\section*{Hanstorp form of $\beta$ from one p shell and two partial waves}

\subsection*{1. Model}

\textbf{System.} A model halide anion in an etching plasma, isolated and at rest, is detached by linearly polarised light of wavelength 266 nm.

\textbf{Premises.}
\begin{itemize}
\item Light acts in the electric dipole approximation, with polarisation along $z$.
\item The outer shell is a filled p shell with one binding energy $B$. Spin--orbit splitting is left out, and the other electrons are frozen.
\item The detached electron is free and non-relativistic: $E=\frac{1}{2}\,\hbar^2k^2/m$, with $m$ the electron mass.
\item The three orbitals, with $n_j=r_j/r$ and $j=x,y,z$, are
\end{itemize}
\begin{equation}
\phi_j(\mathbf r)=N\,n_j\,K_1(r/b),\qquad N^2=\frac{8}{\pi^3b^3}.
\label{orb}
\end{equation}
Here $K_1$ is a modified Bessel function and $b$ a length. The model is defined by these states and energies, so $B$ and $b$ are independent parameters.

\textbf{Convention.} With $\theta$ the angle between $\mathbf k$ and $z$,
\begin{equation}
I(\theta)=\frac{I_{\rm tot}}{4\pi}\left[1+\beta P_2(\cos\theta)\right].
\label{conv}
\end{equation}

\subsection*{2. Two radial integrals}

The dipole operator $z$ takes a p orbital to s and d waves. The integrals needed are
\begin{equation}
R_s=\int_0^\infty r^3K_1(r/b)\,j_0(kr)\,dr,\qquad
R_d=\int_0^\infty r^3K_1(r/b)\,j_2(kr)\,dr .
\end{equation}
Put $\rho=r/b$ and $s=kb$. Start from the standard integral $\int_0^\infty K_0(\rho)\cos(s\rho)\,d\rho=\pi/(2\sqrt{1+s^2})$. Since $K_1=-K_0'$, one integration by parts gives
\begin{equation}
F(s)=\int_0^\infty K_1(\rho)\sin(s\rho)\,d\rho=\frac{\pi}{2}\,\frac{s}{\sqrt{1+s^2}} .
\end{equation}
Powers of $\rho$ follow by differentiation with respect to $s$. Insert $j_0(x)=\sin x/x$ and $j_2(x)=(3/x^3-1/x)\sin x-3\cos x/x^2$:
\begin{align}
\frac{R_s}{b^4}&=-\frac{F''}{s}=\frac{3\pi}{2}\,(1+s^2)^{-5/2},\\
\frac{R_d}{b^4}&=\frac{3F}{s^3}-\frac{3F'}{s^2}+\frac{F''}{s}=\frac{3\pi}{2}\,s^2(1+s^2)^{-5/2}.
\end{align}
The common factor cancels in the ratio:
\begin{equation}
\boxed{\frac{R_d}{R_s}=k^2b^2=AE,\qquad A=\frac{2}{\hbar^2}\,mb^2}
\label{ratio}
\end{equation}
In this model the Wigner ratio holds at every $E$, not just near threshold.

\subsection*{3. Angular distribution}

Expand $e^{-i\mathbf k\cdot\mathbf r}=\sum_l(-i)^l(2l+1)j_l(kr)P_l(\hat{\mathbf k}\cdot\mathbf n)$ and split $n_zn_j$ into $\delta_{zj}/3$ (s part) and the remainder (d part). The amplitude from orbital $j$ is
\begin{equation}
T_j=4\pi N\left[\frac{R_s}{3}\,\delta_{zj}-R_d\left(\hat k_z\hat k_j-\frac{\delta_{zj}}{3}\right)\right].
\label{amp}
\end{equation}
The minus sign is $(-i)^2$. The three holes are orthogonal final states of the neutral, so intensities add. With $q=AE$,
\begin{equation}
\sum_j|T_j|^2=\left(\frac{4\pi NR_s}{3}\right)^2\left[(1+q)^2+3q(q-2)\cos^2\theta\right].
\label{int}
\end{equation}
Replace $\cos^2\theta=(1+2P_2)/3$. The bracket becomes $(1+2q^2)+2q(q-2)P_2$, hence
\begin{equation}
\boxed{\beta=\frac{2q(q-2)}{1+2q^2},\qquad q=AE}
\label{model}
\end{equation}

\textbf{Reading the result.}
\begin{itemize}
\item $q\to0$: $\beta\to0$, a pure s wave.
\item Along $z$ the bracket in \eqref{int} is $(1-2q)^2$; perpendicular to $z$ it is $(1+q)^2$.
\item $q=1/2$: the s and d amplitudes cancel along $z$. Then $I\propto\sin^2\theta$ and $\beta=-1$.
\item $q=2$: $\beta=0$ again, now with both waves present.
\item $q\to\infty$: $\beta\to1$, a pure d wave.
\end{itemize}

\subsection*{4. Numbers}

Take an assumed binding energy $B$ of 3.0 eV and an assumed length $b$ of 0.8 \AA. Then:
\begin{itemize}
\item photon energy: 4.66 eV;
\item electron energy $E=h\nu-B$: 1.66 eV;
\item coefficient $A$: 0.168 eV$^{-1}$;
\item ratio $q=R_d/R_s$: 0.279;
\item anisotropy $\beta$: −0.831.
\end{itemize}
Here $q<1/2$, so the point lies on the falling branch, between threshold and the minimum. The same $A$ gives the following energies.

\begin{center}
\begin{tabular}{ccc}
$q$ & $E$ (eV) & $\beta$\\ \hline
$1/4$ & 1.49 & −0.778\\
$1/2$ & 2.98 & $-1$\\
$1$ & 5.95 & −0.667\\
$2$ & 11.9 & $0$\\
$8$ & 47.6 & 0.744
\end{tabular}
\end{center}

\subsection*{5. Comparison with the general statement}

\textbf{Cooper--Zare formula.} For a filled shell of angular momentum $l$, a central potential and $LS$ coupling without spin--orbit splitting,
\begin{equation}
\beta=\frac{l(l-1)R_{l-1}^2+(l+1)(l+2)R_{l+1}^2-6l(l+1)R_{l-1}R_{l+1}\cos\delta}{(2l+1)\left[lR_{l-1}^2+(l+1)R_{l+1}^2\right]},
\end{equation}
with $\delta=\delta_{l+1}-\delta_{l-1}$ the difference of the final-state phase shifts. For $l=1$,
\begin{equation}
\beta=\frac{2R_d^2-4R_sR_d\cos\delta}{R_s^2+2R_d^2}.
\label{cz}
\end{equation}
The same follows from \eqref{amp} if $R_s$ and $R_d$ are multiplied by $e^{i\delta_0}$ and $e^{i\delta_2}$.

\textbf{Wigner ratio.} Let the neutral act on the electron by a short-range potential. Assume that, near threshold and inside the orbital, wave $l$ is $k^l$ times a function independent of $k$, and that the s integral does not vanish. Then $R_d/R_s\propto k^2$, that is, $R_d/R_s=AE$. Choose $A>0$; a negative ratio is absorbed by adding $\pi$ to $\delta$. Equation \eqref{cz} becomes the Hanstorp form:
\begin{equation}
\boxed{\beta=\frac{2AE\,(AE-2\cos\delta)}{1+2(AE)^2}}
\label{han}
\end{equation}
The model result \eqref{model} is \eqref{han} with $\cos\delta=1$.

\textbf{Coefficient.} For free final waves and a radial function $f(r)$ with an exponential tail, $j_0(x)\to1$ and $j_2(x)\to x^2/(3\cdot5)$ give
\begin{equation}
A=\frac{2}{3\cdot5}\,\frac{m}{\hbar^2}\,\frac{\int_0^\infty r^5f\,dr}{\int_0^\infty r^3f\,dr}.
\end{equation}
With $f=K_1(r/b)$ this returns the $A$ of \eqref{ratio}. For general $f$ the ratio is $AE$ to leading order in $E$; for $K_1$ all higher terms vanish.

\textbf{Effect of the phase.} Hold $C=\cos\delta$ fixed, with $0<C\le1$. Setting $d\beta/dq=0$ gives $2Cq^2+q-C=0$, whose positive root is the minimum:
\begin{equation}
q_{\min}=\frac{\sqrt{1+8C^2}-1}{4C},\qquad
\beta_{\min}=\frac{1-\sqrt{1+8C^2}}{2}.
\label{min}
\end{equation}
For $C=1$ these are $1/2$ and $-1$. For $C<1$ the minimum stays above $-1$: the s and d amplitudes differ in phase and cannot cancel fully along $z$. With an assumed $C$ of 0.9, $\beta_{\min}$ is −0.867, and at the electron energy and $A$ of Section 4 $\beta$ is −0.734 instead of −0.831.

Holding $C$ fixed in \eqref{han} gives the plotted curves of $\beta$ against $E$, for $C=1$, 0.9 and $1/2$, all with $A$ fixed at 0.168 eV$^{-1}$. As $C$ falls, the minimum becomes shallower and both it and the zero crossing move to lower $E$. The vertical line marks the electron energy of Section 4, which lies on the falling branch of all three curves.

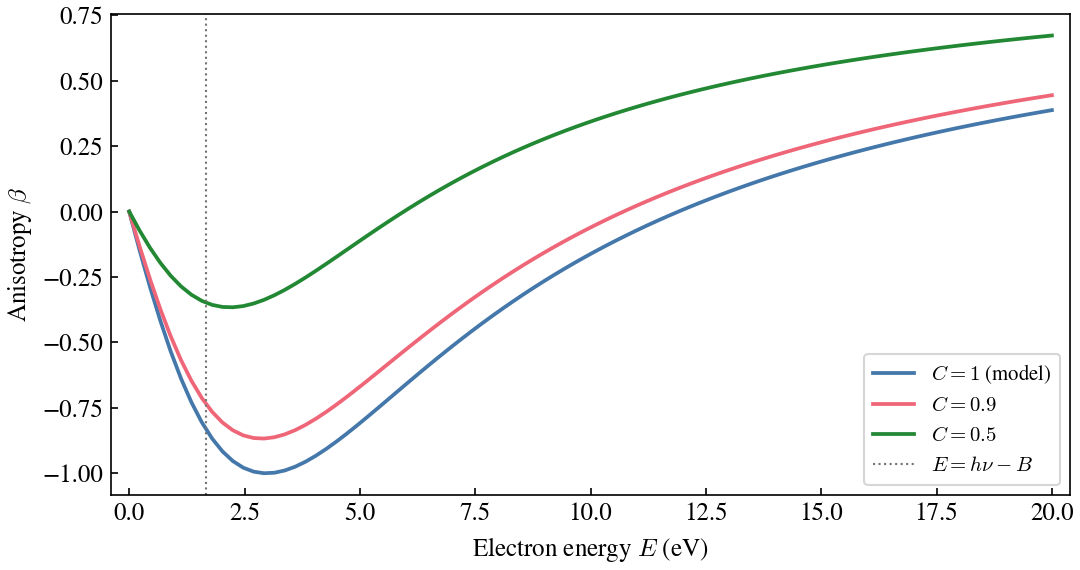

\textbf{Large $E$.} Formula \eqref{han} tends to $+1$ for every fixed $C$. In the model this is the true high-energy limit of $\beta$, because \eqref{ratio} holds at every $E$. In the general case it is a limit of the formula, since the Wigner ratio was derived near threshold.